Ten-year retention temperature from Arrhenius data

A phase-change memory cell stores one of its states in an amorphous region, and the model used here counts the state as lost when a set fraction of that region has crystallised. A bake at a high temperature Tr gives a failure time tr. The quantity sought is the temperature TL at which the same failure takes a longer time tL, such as ten years. Cover the lines below each "Predict" and write your own answer first.

CONVENTIONS

Temperatures T are absolute, in kelvin. The Boltzmann constant is k, the activation energy Ea is an energy per event, and ln is the natural logarithm. The failure time t(T) is counted from the moment when the freshly written cell reaches the constant temperature T.

PREMISES

P1. Failure means that the crystallised fraction x reaches a fixed value xf > 0. The value xf and the freshly written state are the same at every temperature compared.

P2. Temperature sets the pace of crystallisation but not its course. With a rate r(T), the fraction is

x = F(r(T) t),

where F is one continuous, strictly increasing function with F(0) = 0, the same at all temperatures compared. The value xf lies in the range of F.

P3. The rate follows the Arrhenius law

r(T) = ν exp(−Ea/(kT)),

with constants ν > 0 and Ea > 0 on an interval that contains all temperatures compared. The constant ν has the unit 1/s, and no further meaning is assigned to it.

P4. The temperature is constant during each bake and during the whole storage time.

STEP 1. THE FAILURE TIME AT ONE TEMPERATURE

Predict: the function F has not been specified. Can the temperature dependence of the failure time be found without it?

It can. Because F is continuous and strictly increasing and xf lies in its range, there is exactly one number θ with F(θ) = xf. Failure therefore occurs when

r(T) t = θ.

The number θ depends on F and xf, and neither changes with temperature. Solving for t and inserting P3 gives

t(T) = θ/r(T) = (θ/ν) exp(Ea/(kT)).

Write t0 = θ/ν. Then

t(T) = t0 exp(Ea/(kT)).   (A)

The sign in the exponent has changed because a time is the reciprocal of a rate.

A concrete case is the Avrami form x = 1 − exp(−(rt)ⁿ) with n > 0 and 0 < xf < 1. Setting x = xf gives (rt)ⁿ = −ln(1 − xf), so

θ = [−ln(1 − xf)]^(1/n).

The exponent n and the criterion xf enter t0. They leave the exponential factor in (A) unchanged.

STEP 2. REMOVING THE UNKNOWN PREFACTOR

Equation (A) holds at the bake temperature and at the temperature sought:

tr = t0 exp(Ea/(kTr)),
tL = t0 exp(Ea/(kTL)).

Predict: t0 is unknown. Which operation on these two lines removes it?

Division does. The common factor t0 cancels:

tL/tr = exp[(Ea/k)(1/TL − 1/Tr)].

This is why one measured failure time is enough once Ea is known: the reading at Tr fixes t0.

STEP 3. SOLVING FOR THE TEMPERATURE

Both sides are positive, so the logarithm may be taken:

ln(tL/tr) = (Ea/k)(1/TL − 1/Tr).

Multiply by k/Ea, which is allowed because Ea > 0, and add 1/Tr:

1/TL = 1/Tr + (k/Ea) ln(tL/tr).   (B)

This is the retention formula. Taking the reciprocal and multiplying numerator and denominator by Tr gives the explicit form

TL = Tr / [1 + (kTr/Ea) ln(tL/tr)].   (C)

Predict: if the required lifetime is longer than the bake, should TL lie above or below Tr?

For tL > tr the logarithm is positive. Equation (B) then makes 1/TL larger than 1/Tr, so TL < Tr. For tL = tr the logarithm vanishes and TL = Tr. A minus sign in front of the logarithm would make the longer lifetime belong to the hotter cell, which contradicts (A).

STEP 4. WHEN A SOLUTION EXISTS, AND WHAT IT GUARANTEES

A positive, finite TL requires the right-hand side of (B) to be positive. Equation (A) at Tr gives 1/Tr = (k/Ea) ln(tr/t0). Insert this into (B) and add the logarithms:

1/TL = (k/Ea) ln(tL/t0).

The condition is therefore tL > t0. The bake itself satisfies tr > t0, because the exponential in (A) exceeds 1. Every required lifetime longer than the bake thus meets the condition. P3 must still hold at the resulting TL.

Predict: does the cell also meet the requirement at temperatures below TL?

Take the logarithm of (A) and differentiate with respect to T:

d(ln t)/dT = −Ea/(kT²) < 0.

The failure time falls as temperature rises. Within the interval of P3, a constant temperature T ≤ TL gives t(T) ≥ tL, and T > TL gives t(T) < tL. TL is thus the highest constant temperature that meets the lifetime requirement.

STEP 5. WHERE THE ACTIVATION ENERGY COMES FROM

Suppose two bakes at different temperatures T1 and T2 give failure times t1 and t2. The logarithm of (A) is

ln t = ln t0 + (Ea/k)(1/T).

Plotted against 1/T, ln t is a straight line with slope Ea/k.

Predict: how do the two readings give Ea?

Subtract the line for T1 from the line for T2 and solve:

Ea = k ln(t2/t1) / (1/T2 − 1/T1).   (D)

Now use the first bake as the reference in (B), so that Tr = T1 and tr = t1, and replace k/Ea by means of (D):

1/TL = 1/T1 + (1/T2 − 1/T1) · ln(tL/t1)/ln(t2/t1).   (E)

The Boltzmann constant has cancelled. Equation (E) is the straight line through the two data points, read at the height ln tL. The coordinate along which the line is straight is 1/T, so the extrapolation is carried out in 1/T and the result is then inverted.

If the graph uses decimal logarithms, the identity ln t = ln(10) · log₁₀ t makes its slope Ea/(k ln 10). That slope must be multiplied by k ln 10 to recover Ea.

STEP 6. HOW INPUT ERRORS MOVE THE ANSWER

Predict: if Ea is overestimated while the bake reading stays fixed, does the calculated TL for a longer lifetime come out too high or too low?

Let u = 1/TL. Since TL = 1/u, a small change obeys dTL = −TL² du. Differentiating (B) with respect to Ea, with Tr, tr and tL fixed, gives

∂u/∂Ea = −(k/Ea²) ln(tL/tr).

Hence

∂TL/∂Ea = TL² (k/Ea²) ln(tL/tr).

Equation (B) also says (k/Ea) ln(tL/tr) = 1/TL − 1/Tr. Substituting this removes the logarithm:

∂TL/∂Ea = (TL/Ea)(1 − TL/Tr).   (F)

For tL > tr, Step 3 gave TL < Tr, so this derivative is positive. An overestimated Ea makes the calculated retention temperature too high.

The same method gives the effect of an error in the bake temperature. With the other inputs fixed, ∂u/∂Tr = −1/Tr², and therefore

∂TL/∂Tr = (TL/Tr)².   (G)

For an error in the failure time, ∂u/∂(ln tr) = −k/Ea, and therefore

∂TL/∂(ln tr) = kTL²/Ea.   (H)

Both derivatives are positive: reading the bake as hotter or longer than it was raises the calculated TL.

NUMERICAL ILLUSTRATION

Consider a model Ge-rich GeSbTe cell that obeys P1 to P4. Its given failure reading is 10 hours at Tr = 500 K, and its assumed activation energy is Ea = 3 eV. The required lifetime is ten years, with a year counted as 365.25 days. The results belong to this model cell.

First put both times in the same unit:

tr = 36000 s,
tL = 3.1558 × 10⁸ s,
tL/tr = 8766.

The logarithm is

ln(tL/tr) = 9.079.

The factor in front of it is

k/Ea = 2.872 × 10⁻⁵ K⁻¹.

Predict: which quantity must be added to the product of these two numbers before the reciprocal is taken?

It is the reciprocal bake temperature, 1/Tr = 0.002000 K⁻¹. Equation (B) gives

1/TL = 0.0022608 K⁻¹,

and the reciprocal is

TL = 442.3 K,

which is 169 °C.

The ten-year temperature lies 57.7 K below the bake temperature. As a check, insert TL into the ratio of Step 2:

tr exp[(Ea/k)(1/TL − 1/Tr)] = 3.1558 × 10⁸ s,

which is the required lifetime.

The failure time t(T) of the model cell is plotted on a logarithmic scale against 1/T, with Ea = 3 eV and the bake reading at Tr = 500 K held fixed. The graph is a straight line through the bake reading, and it reaches the ten-year level at 1/TL, which corresponds to TL = 442.3 K.

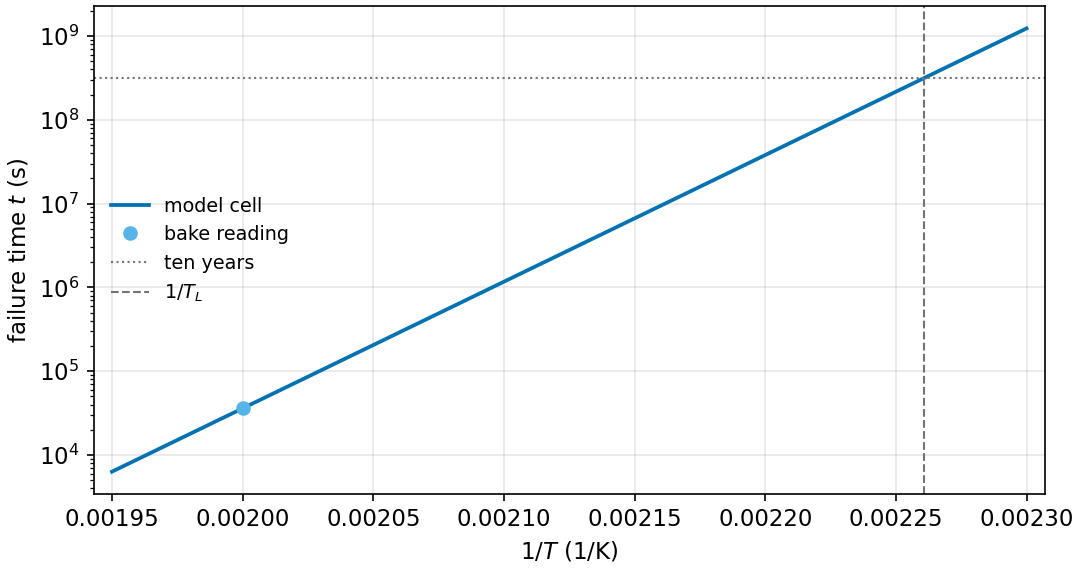

Now let the assumed activation energy be larger by 0.1 eV, with the bake reading unchanged. The derivative (F) predicts a rise in TL of 1.70 K. A new evaluation of (C) gives a rise of 1.65 K. For the bake temperature, (G) gives ∂TL/∂Tr = 0.783, so to first order an error of 1 K in Tr shifts the calculated TL by 0.783 K.

For this model cell, the highest constant storage temperature that meets the ten-year requirement is therefore 442 K.